# Heat delivered to a floating substrate per ion

A growing film that carries no net current still receives energy from the plasma. Ions and electrons arrive in equal numbers, so the heat load can be counted per ion–electron pair. This tutorial derives that heat,

$$
E = I+\frac52\,kT_e+\frac{kT_e}{2}\ln\frac{M}{2\pi m_e},
$$

where $I$ is the ionisation energy of the neutral particle, $T_e$ the electron temperature, $M$ the ion mass and $m_e$ the electron mass. The derivation finds the ion speed at the sheath edge, the floating potential, the kinetic energies on arrival and the energy of neutralisation, and then adds them.

## Premises and conventions

The surface is planar and $x$ points from the plasma towards it. The potential $\phi$ is zero at the sheath edge, where the electron and ion densities both equal $n_s$. Just outside the surface $\phi=-V_s$, with $V_s>0$. The elementary charge $e$ is positive. The premises are:

1. **Sheath.** It is steady and free of collisions and ionisation, and its potential falls monotonically towards the surface.
2. **Electrons.** Those entering the sheath from the plasma have a Maxwellian velocity distribution of temperature $T_e$. Their density in the sheath is taken as $n_e=n_s\exp(e\phi/kT_e)$. The gap that absorbed electrons leave in the returning stream is not subtracted from this density.
3. **Ions.** There is one species, singly charged and in its ground state. The ions start at rest in the plasma and cross the sheath edge as a beam of one speed $u_0$. This speed is the lowest one that permits a monotonic sheath.
4. **Surface.** It absorbs every arriving electron and neutralises every arriving ion. It emits no electrons and no radiation, and it draws no net current.
5. **Accommodation.** The full kinetic energy and the full neutralisation energy become heat in the substrate. The neutral particle leaves intact in its ground state, and its thermal energy on leaving is set to zero.

For molecular nitrogen, premise 5 means that N$_2^+$ arrives and N$_2$ leaves. If the molecule instead reacts with the film, the energy of that reaction is a separate entry, to be added to $E$ with its sign.

## Step 1: ion speed at the sheath edge

Define the dimensionless potential drop, the Bohm speed and the scaled entry speed:

$$
\chi=-\frac{e\phi}{kT_e},\qquad u_B=\sqrt{\frac{kT_e}{M}},\qquad a=\frac{u_0}{u_B}.
$$

An ion gains kinetic energy as it falls through the sheath:

$$
\frac12Mu^2=\frac12Mu_0^2+kT_e\,\chi
\quad\Longrightarrow\quad
\frac{u}{u_0}=\sqrt{1+\frac{2\chi}{a^2}} .
$$

No ions are created or lost in the sheath, so $n_iu=n_su_0$. The two densities are therefore

$$
n_i=n_s\left(1+\frac{2\chi}{a^2}\right)^{-1/2},\qquad n_e=n_s\,e^{-\chi}.
$$

Poisson's equation is $\phi''=-e(n_i-n_e)/\varepsilon_0$. With length measured in units of $\lambda_D=\sqrt{\varepsilon_0kT_e/(n_se^2)}$ and written as $\xi=x/\lambda_D$, it becomes

$$
\frac{d^2\chi}{d\xi^2}=\left(1+\frac{2\chi}{a^2}\right)^{-1/2}-e^{-\chi}.
$$

The sheath edge is the plasma-side limit in which both $\chi$ and $d\chi/d\xi$ tend to zero. Multiply by $d\chi/d\xi$ and integrate from that limit:

$$
\frac12\left(\frac{d\chi}{d\xi}\right)^2=G(\chi)
=a^2\left[\sqrt{1+\frac{2\chi}{a^2}}-1\right]+e^{-\chi}-1 .
$$

The left side is a square, so $G$ cannot be negative anywhere in the sheath. Near the edge, where $\chi$ is small, expansion gives

$$
G(\chi)=\frac12\left(1-\frac1{a^2}\right)\chi^2+O(\chi^3).
$$

For $a<1$ the leading term is negative, so no such sheath can join the plasma. This excludes every speed below $u_B$.

It remains to show that $a=1$ is allowed. In that case

$$
G'(\chi)=\frac1{\sqrt{1+2\chi}}-e^{-\chi}.
$$

For $\chi>0$ the inequality $e^{2\chi}>1+2\chi$ holds. Taking the square root and then the reciprocal gives $e^{-\chi}<1/\sqrt{1+2\chi}$, so $G'(\chi)>0$. Since $G(0)=0$, it follows that $G(\chi)>0$ throughout the sheath. The lowest permitted speed is thus

$$
u_0=u_B=\sqrt{\frac{kT_e}{M}} .
$$

Two results follow for the ions at the edge. Their flux, which is conserved up to the surface, is

$$
\Gamma_i=n_s\sqrt{\frac{kT_e}{M}},
$$

and the kinetic energy of each ion there is

$$
\frac12Mu_B^2=\frac12kT_e .
$$

The ion has acquired this energy in the plasma ahead of the sheath. It must be counted in addition to the energy gained within the sheath.

## Step 2: electron flux to the surface

The sheath repels electrons. The field acts along $x$, so an electron keeps its transverse velocity. It reaches the surface if its normal kinetic energy at the edge,

$$
K=\frac12m_ev_x^2,
$$

exceeds $eV_s$ and it moves towards the surface. The flux is the integral of $v_x$ over this part of the Maxwellian distribution:

$$
\Gamma_e=n_s\sqrt{\frac{m_e}{2\pi kT_e}}
\int_{\sqrt{2eV_s/m_e}}^{\infty}v_x\,
\exp\left(-\frac{m_ev_x^2}{2kT_e}\right)dv_x .
$$

Use $dK=m_ev_x\,dv_x$ to change the variable:

$$
\Gamma_e=\frac{n_s}{\sqrt{2\pi m_ekT_e}}
\int_{eV_s}^{\infty}e^{-K/kT_e}\,dK
=n_s\sqrt{\frac{kT_e}{2\pi m_e}}\;e^{-eV_s/kT_e}.
$$

## Step 3: the floating condition

A singly charged ion and an electron carry charges of equal size and opposite sign. Zero net current therefore requires $\Gamma_e=\Gamma_i$:

$$
n_s\sqrt{\frac{kT_e}{2\pi m_e}}\;e^{-eV_s/kT_e}
=n_s\sqrt{\frac{kT_e}{M}} .
$$

The density and the temperature factors in front of the exponential cancel. What remains is

$$
e^{-eV_s/kT_e}=\sqrt{\frac{2\pi m_e}{M}},
$$

and the logarithm gives the energy associated with the sheath drop:

$$
eV_s=\frac{kT_e}{2}\ln\frac{M}{2\pi m_e}.
$$

For $M>2\pi m_e$ this is positive, in agreement with the assumed electron-repelling sheath. The drop does not depend on $n_s$: a change in density changes both fluxes by the same factor.

## Step 4: kinetic energy on arrival

### The ion

The ion starts the sheath with $kT_e/2$ and gains $eV_s$ while crossing it. At the surface its kinetic energy is

$$
E_i=\frac12kT_e+eV_s .
$$

### The electron

The mean must be taken over electrons that arrive, so each velocity is weighted by its contribution to the flux. In terms of the normal energy $K$ at the edge, Step 2 shows that this weight is proportional to $e^{-K/kT_e}$ for $K>eV_s$. The normal energy left at the surface is $K-eV_s$. Its mean is

$$
\frac{\displaystyle\int_{eV_s}^{\infty}(K-eV_s)\,e^{-K/kT_e}\,dK}
{\displaystyle\int_{eV_s}^{\infty}e^{-K/kT_e}\,dK}
=\frac{(kT_e)^2\,e^{-eV_s/kT_e}}{kT_e\,e^{-eV_s/kT_e}}
=kT_e .
$$

The condition for arrival does not involve the two transverse velocity components. Each therefore keeps its Maxwellian mean energy $kT_e/2$, and together they contribute $kT_e$. The mean kinetic energy of an electron striking the surface is

$$
E_e=kT_e+kT_e=2kT_e .
$$

This differs from the mean energy $\frac32kT_e$ of electrons in a volume of plasma because the flux contains the additional weight $v_x$. The barrier reduces the number of arrivals, but the exponential form of the distribution leaves the mean energy on arrival unchanged.

## Step 5: neutralisation and the work function

Kinetic energy is now accounted for. Consider an ion and an electron at rest just outside the surface, and let $W$ be the work function, measured from that same position. The pair can be followed through two steps.

First, the incoming electron enters the solid at the Fermi level. This releases

$$
+W .
$$

Second, an electron is taken from the Fermi level to neutralise the ion. Removing it to rest outside the solid costs $W$, and joining it to the ion releases $I$. The net release is

$$
I-W .
$$

The total is

$$
W+(I-W)=I .
$$

The work function cancels because the solid gains one electron and gives one up. The same result follows from the end states alone. The pair begins as a separated ion and electron and ends as a neutral particle, while the charge of the solid is unchanged. The energy difference between these states is $I$, whatever the path. The argument thus also covers an insulating film whose surface returns to the same electronic state after each pair.

## Step 6: the complete energy balance

Add the three contributions:

$$
E=I+E_i+E_e
=I+\left(\frac12kT_e+eV_s\right)+2kT_e .
$$

Insert the floating drop from Step 3:

$$
\boxed{\,E=I+\frac52kT_e+\frac{kT_e}{2}\ln\frac{M}{2\pi m_e}\,}
$$

Since $\Gamma_i=\Gamma_e$, the energy per pair is also the total heat per arriving ion, with the accompanying electron included.

### A check at the sheath edge

The same balance can be made before the particles cross the sheath. An electron that will reach the surface must still spend $eV_s$ on the barrier, so its mean kinetic energy at the edge is $2kT_e+eV_s$. The ion has $kT_e/2$. Their sum is

$$
\left(2kT_e+eV_s\right)+\frac12kT_e
=\frac52kT_e+eV_s ,
$$

which equals the kinetic energy delivered at the surface. The sheath thus transfers $eV_s$ from the electron to the ion within each pair. This transfer raises the ion's kinetic energy from $\frac12kT_e$ at the edge to $\frac12kT_e+eV_s$ at the surface, while the sum of the two kinetic energies is conserved across the sheath.

### Heat flux and temperature dependence

The heat flux from the charged particles is the pair flux times the energy per pair:

$$
q=\Gamma_iE=n_s\sqrt{\frac{kT_e}{M}}\;E .
$$

At fixed $I$ and $M$, the energy per pair is linear in $kT_e$, with slope

$$
\frac{dE}{d(kT_e)}=\frac52+\frac12\ln\frac{M}{2\pi m_e}.
$$

At fixed electron temperature, $n_s$ changes the heat flux in direct proportion but leaves $E$ unchanged. A measured heat flux divided by the ion flux therefore tests the energy per pair under these premises, provided that heat from other sources has been subtracted.

## Numerical illustration: molecular nitrogen ions in nitride growth

Consider a floating substrate on which a nitride film grows, with N$_2^+$ as the sole ion species of the model. The ion mass is 28.0 amu. The assumed model parameters are an electron temperature of $kT_e=$ 3 eV, an ionisation energy of $I=$ 16 eV and a sheath-edge density of $n_s=$ 10¹⁰ cm$^{-3}$.

The logarithmic factor is

$$
\frac{eV_s}{kT_e}=\frac12\ln\frac{M}{2\pi m_e},
$$

which evaluates to 4.50. The floating surface therefore lies 13.5 V below the sheath edge. The energy per pair is made up as follows:

| Contribution | Expression | Energy (eV) |
|---|---|---:|
| Neutralisation | $I$ | 16 |
| Ion energy at the sheath edge | $kT_e/2$ | 1.50 |
| Ion energy gained in the sheath | $eV_s$ | 13.5 |
| Electron kinetic energy | $2kT_e$ | 6 |
| **Total** | $E$ | **37.0** |

The ion strikes the film with 15.0 eV of kinetic energy, more than the mean of 6 eV brought by the electron. Neutralisation supplies 43.2 % of the total heat. A rise of 1 eV in $kT_e$ at fixed $I$ adds 7.00 eV to each pair's heat.

The ion's kinetic energy on arrival, the electron's mean kinetic energy and the neutralisation energy are compared with their sum $E$ as functions of $kT_e$, with $I=$ 16 eV and an ion mass of 28.0 amu held fixed. The ion's kinetic energy overtakes the neutralisation energy at $kT_e=$ 3.20 eV, whereas the electron's contribution stays below both throughout the range shown, except at $kT_e=0$, where both kinetic energies vanish.

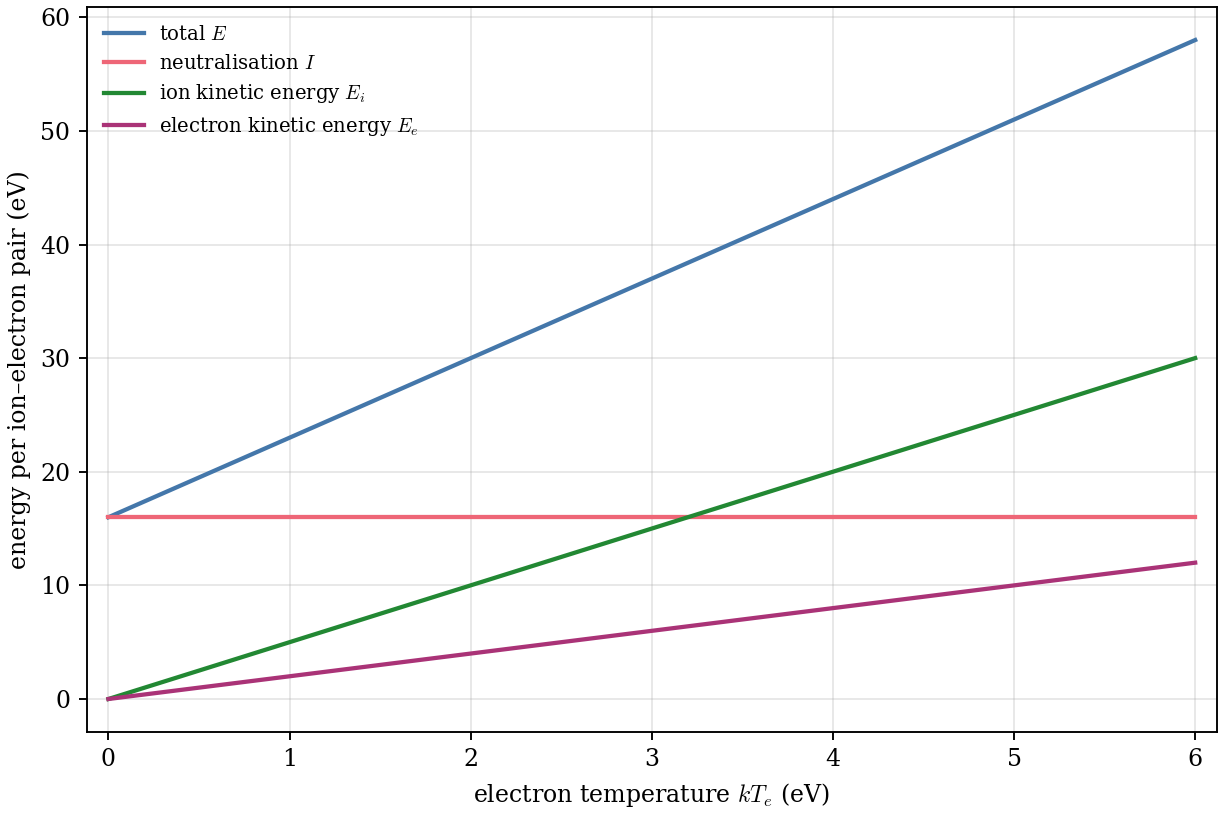

The Bohm speed is 3220 m/s, which gives an ion flux of 3.22 × 10¹⁵ cm$^{-2}$ s$^{-1}$. Multiplying this flux by $E$ gives a heat flux of 191 W/m$^2$ to the model substrate.